# Plan: one linewidth and one lifetime in doubly excited helium

We want to compare how fast two states of helium decay. Both have two electrons in $2p$. The singlet, $^1D$, ejects an electron. The triplet, $^3P$, is barred from doing so by Coulomb forces, because no free electron plus ground-state ion has its combination of angular momentum and parity; it emits a photon instead. We propose to measure the singlet by its linewidth and the triplet by its lifetime, then join the results through $\Gamma=\hbar/\tau$, where $\Gamma$ is the width and $\tau$ the lifetime.

The figure shows why each state gets its own method. It uses calculated decay rates to predict the width of a spectrum obtained from an amplitude recorded for a time $T$.

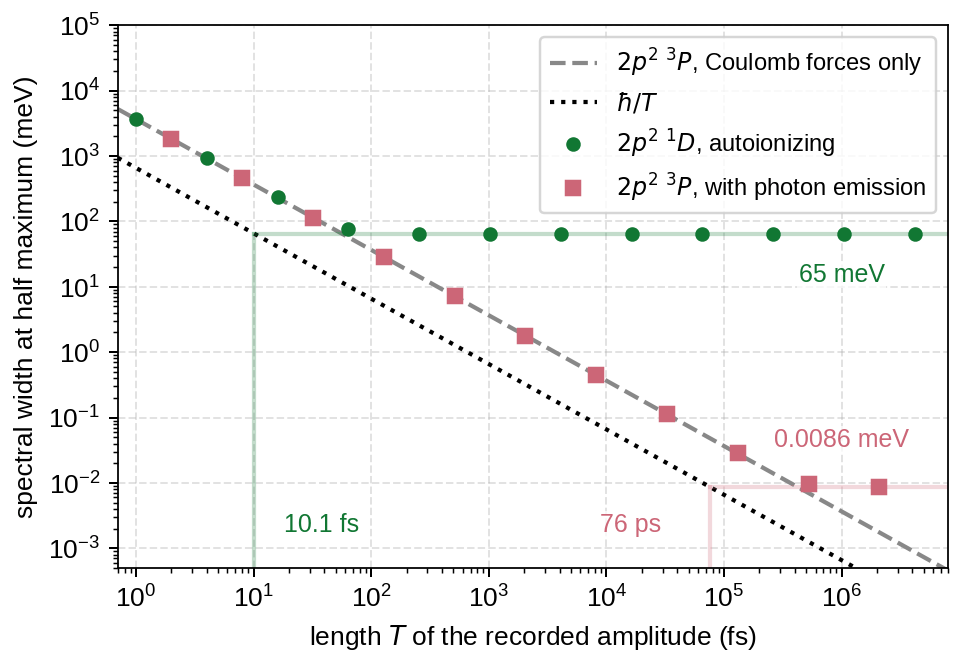

On the sloping grey line, the width reflects only the length of the record. A state's own width appears where its points level off. Follow the pink squares to the first one that lifts visibly off that line, and read its $T$. Light travels 0.3 µm per femtosecond, so an interferometer would need a path difference well over ten centimetres, at a wavelength of 32 nm. Thermal motion at room temperature would also broaden this line to about 0.24 meV, nearly thirty times the pink plateau.

A clock has an easier task. The pink vertical line marks one lifetime, where the population has already fallen to $1/e$, although the squares there still follow the grey line. For the green state the advantage is reversed: its plateau is broad enough for an electron spectrometer, while its lifetime is very short.

**Step 1: singlet width.** Excite a cold helium jet by electron impact and record the ejected electrons near 35 eV. The instrument should resolve about 20 meV. Fit the line shape, including interference with direct ionization, to obtain $\Gamma_D$.

**Step 2: triplet lifetime.** Send a 1 MeV helium beam through a thin foil and record the 32 nm light against distance behind it. The atoms travel about 0.5 mm in 76 ps, so a ruler serves as the clock. Include in the fit any feeding from higher states, which would distort the decay, to obtain $\tau_P$.

**Step 3: connection.** The ratio of the two decay rates is

$$
R=\frac{\Gamma_D\,\tau_P}{\hbar}.
$$

With $\hbar=658$ meV fs, the calculated values give $65\times76\,000/658\approx7500$. On the figure, this is the vertical distance between the two plateaus, almost four decades.

**What would change our view.** Spin-dependent forces weaken the ban on electron emission. A rough estimate for the $J=2$ level adds 0.7 per cent to its photon rate, too little to notice in a lifetime known to 5 per cent. If $\tau_P$ came out at 70 ps, the total rate would be about 9 per cent too high. We would then recheck the feeding correction and the calculated photon rate before searching for ejected electrons.